Notes: how flat must the barrier spectrum be for power-law drift?

The result I am looking at is R(t) = R₀ (t/t₀)^ν with ν = c Tₐ/Tᵣ. The amorphous phase relaxes at temperature Tₐ and is read at Tᵣ, and R₀ is the resistance read at Tᵣ after the time t₀. The assumption I want to drop is the flat spectrum of relaxation barriers. I keep everything else.

What I keep

1. At t = 0 no defect has relaxed. Each defect then relaxes once, independently of the others, at a rate 1/τ(E) with τ(E) = τ₀ exp(E/k_BTₐ). The attempt time τ₀ is the same for all.
2. The resistance is R = A exp(Eσ/k_BTᵣ). The prefactor A does not change during relaxation, and reading is too short to relax anything.
3. Relaxing the defects between E and E + dE raises the conduction barrier Eσ by c g(E) dE. Here g(E) is the density of barriers divided by its value at a reference barrier E₁, so g(E₁) = 1, and c is a pure number. A flat spectrum means g = 1 throughout.
4. The edges of the spectrum lie far from the barriers that relax during the experiment.

Where flatness enters

After a time t, a fraction 1 − exp(−t/τ(E)) of the defects with barrier E has relaxed. The conduction barrier has therefore risen by

ΔEσ(t) = c ∫ g(E) [1 − exp(−t/τ(E))] dE.

I differentiate with respect to ln t:

dEσ/d ln t = c ∫ g(E) (t/τ) exp(−t/τ) dE.

Now I substitute u = t/τ(E). This gives E = k_BTₐ [ln(t/τ₀) − ln u] and |dE| = k_BTₐ du/u. With the edges sent to infinity,

dEσ/d ln t = c k_BTₐ ∫₀^∞ g(E(u)) e^(−u) du.

This is the step that needs flatness. If g = 1, the remaining integral is 1 at every t, and dEσ/d ln t = c k_BTₐ is constant. Dividing by k_BTᵣ gives d ln R/d ln t = c Tₐ/Tᵣ, which I call ν₀. Integrating from t₀ gives the power law, and for Tₐ = Tᵣ the exponent is c.

If g varies, the integral is an average of g over a window of barriers. The window moves up in energy as ln t grows, and the exponent moves with it.

The first correction

I give the spectrum a constant slope s:

g(E) = 1 + s (E − E₁).

The average of a linear function is its value at the mean barrier, so I need the mean of E under the weight e^(−u). Since ∫₀^∞ ln u e^(−u) du = −γ, with Euler's constant γ = 0.5772, the mean barrier is

Ē(t) = k_BTₐ [ln(t/τ₀) + γ].

I choose the reference E₁ = Ē(t₀) and write L = ln(t/t₀). Then Ē(t) − E₁ = k_BTₐ L, and the local exponent is

ν(t) = d ln R/d ln t = ν₀ (1 + s k_BTₐ L).

Integrating over L from 0 gives

ln(R/R₀) = ν₀ [L + ½ s k_BTₐ L²].

The corrected law can be written as R = R₀ (t/t₀)^ν̄ with a mean exponent that depends on the end time:

ν̄ = ν₀ (1 + ½ s k_BTₐ L).

The mean exponent changes by half as much as the local exponent at the end of the interval. A spectrum that thins out towards high barriers (s < 0) bends the log-log line downwards; one that gets denser bends it upwards. The relative change contains neither c nor Tᵣ. It is half the slope times k_BTₐ L, the barrier range swept since t₀.

How large it is in the bridge cell

I take a model of a doped Sb₂Te bridge cell in its amorphous state, relaxed and read at 250 K, so ν₀ = c. I follow it from t₀ = 1 s to t = 10⁵ s. The model parameters are all assumed:

- coupling c = 0.06
- attempt time τ₀ = 10⁻¹³ s
- slope s = −1 eV⁻¹
- spectrum running from 0.3 eV to 1.3 eV

The numbers below belong to this model; they are not measured properties of the alloy.

The thermal energy is k_BTₐ = 21.5 meV. The mean relaxing barrier starts at E₁ = 0.657 eV and climbs by k_BTₐ L = 0.248 eV, to 0.905 eV. At that point the relative density g has gone from 1 to 0.752. It is still positive at the upper edge, where g = 0.357.

Flat spectrum:
- exponent ν₀ = 0.0600
- R/R₀ = 2.00 at the end

Sloping spectrum:
- local exponent at the end: 0.0451
- mean exponent over the interval: 0.0526
- R/R₀ = 1.83 at the end

The slope lowers the mean exponent by 12.4 % and the local exponent at the end by 24.8 %. The final resistance is 8.21 % below the flat-spectrum prediction.

Integrating the local exponent over L gives the corrected drift law, plotted here as R/R₀ against t on logarithmic axes, with Tₐ = Tᵣ = 250 K, c = 0.06 and t₀ = 1 s held fixed. The flat spectrum gives a straight line, the assumed slope s = −1 eV⁻¹ bends it downwards, and a slope of the same size but opposite sign bends it upwards. The curves start out together and separate as t grows.

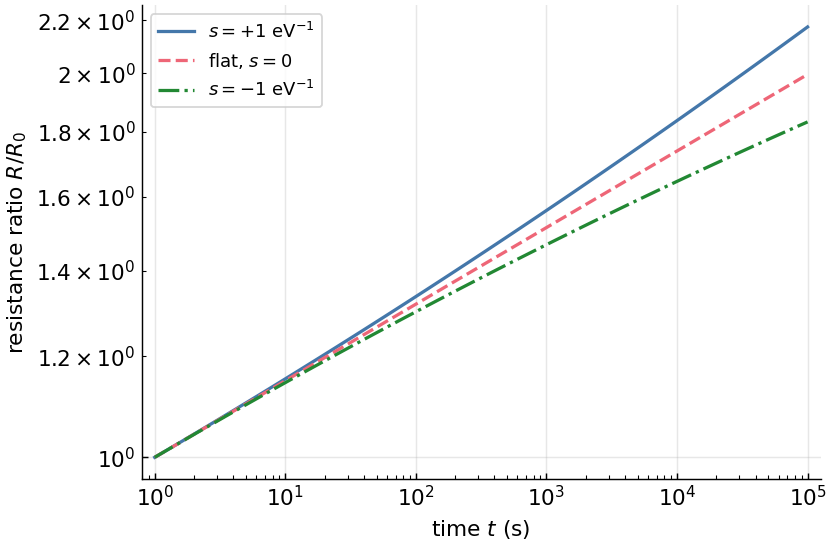

I also checked premise 4. Integrating the relaxed fraction numerically between the two finite edges, without the substitution, gives R/R₀ = 1.83. This agrees with the formula to better than one part in a million, so the edges do not account for the change.

How much slope can I tolerate?

Suppose I want the mean exponent to stay within 5 % of ν₀ over the same interval. Setting ½ |s| k_BTₐ L equal to that tolerance δ gives

|s|max = 2δ/(k_BTₐ L) = 0.403 eV⁻¹.

The assumed slope is steeper than this, so my model cell fails the criterion. The bound tightens as 1/L when I follow the drift for longer, and as 1/Tₐ when I relax at a higher temperature over the same ratio t/t₀.

Reading the slope from the drift itself

The mean exponent in a window of ln t is the local exponent at the window's midpoint, because ν(t) is linear in ln t. Let two windows have midpoints m₁ and m₂, measured as ln(t/t₀), and exponents ν₁ and ν₂. With r = ν₂/ν₁,

r = (1 + s k_BTₐ m₂)/(1 + s k_BTₐ m₁),

and solving for the slope gives

s k_BTₐ = (r − 1)/(m₂ − r m₁).

The coupling c has cancelled. In the model cell the first decade of time gives ν₁ = 0.0585 and the last decade gives ν₂ = 0.0466, so r = 0.797. Putting these into the formula returns s = −1 eV⁻¹, the slope I started with.

One caution for my own use of this: the derivation contains c and g as the product c g(E). A flat spectrum whose coupling varies with E as c [1 + s (E − E₁)] gives the same R(t). Curvature in the log-log plot therefore measures the slope of the product, and I can assign it to the spectrum if I keep the premise that c is the same for all barriers.